# Doubling a weak well on a corrugated ring

Rashba spin–orbit coupling puts the lowest energies of a two-dimensional electron on a ring in momentum space, at depth $E_R$ below the branch crossing. Crystal warping makes the ring's energy vary by $WE_R$. The figure shows the calculated binding $\Delta$ of one electron, measured from the ring's lowest points, in a contact well of integrated strength $g$. The model is leading order in small $W$; $m$ is the effective mass of the band.

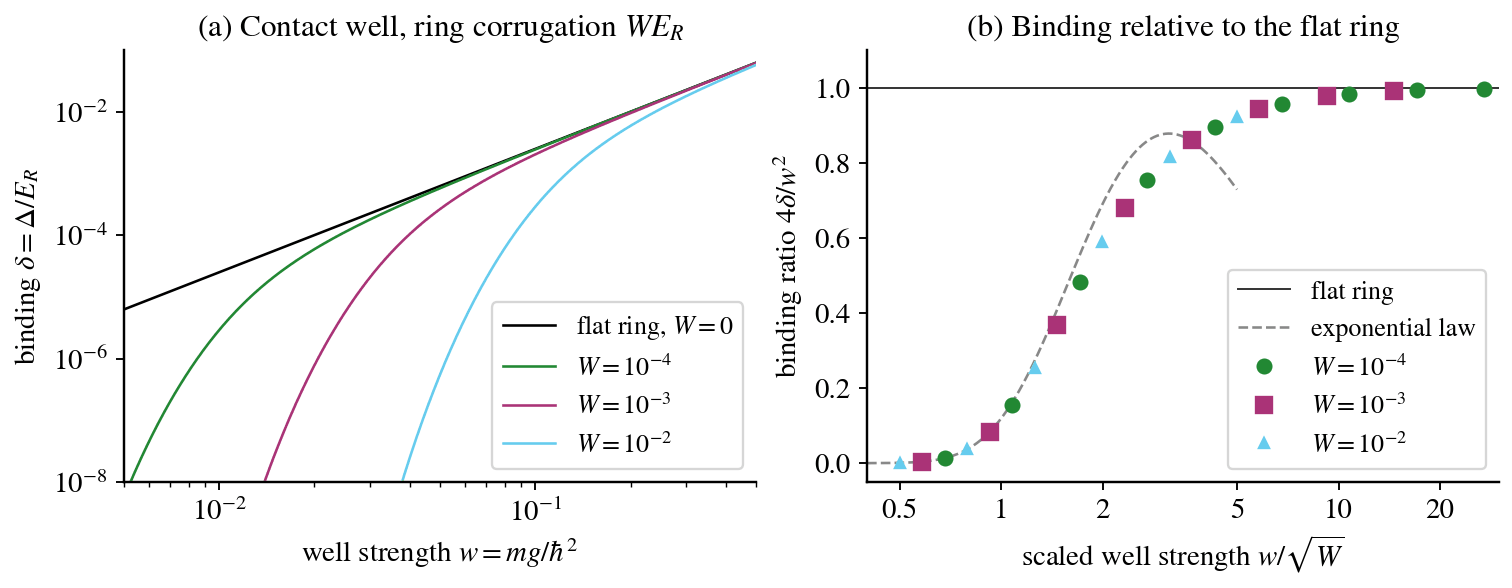

**Exercise.** A ring with $W=4\times10^{-4}$, not among those drawn, holds a well with $w=0.04$. By what factor does the binding grow if $g$ is doubled?

**Solution.** In panel (b), the three marker colours trace one curve, so it also serves the new ring. Here $\sqrt W=0.02$, and doubling $g$ moves $w/\sqrt W$ from 2 to 4. Following the markers, not the dashed line, the binding ratio rises from about 0.59 to 0.88.

Since $\Delta/E_R=(w^2/4)\times\text{ratio}$,

$$\frac{\Delta_{\rm new}}{\Delta_{\rm old}}\approx 2^2\times\frac{0.88}{0.59}\approx 6.$$

A flat ring would give 4. The extra gain arises because deeper binding makes the corrugation matter less, so directions away from the ring's lowest points contribute more fully.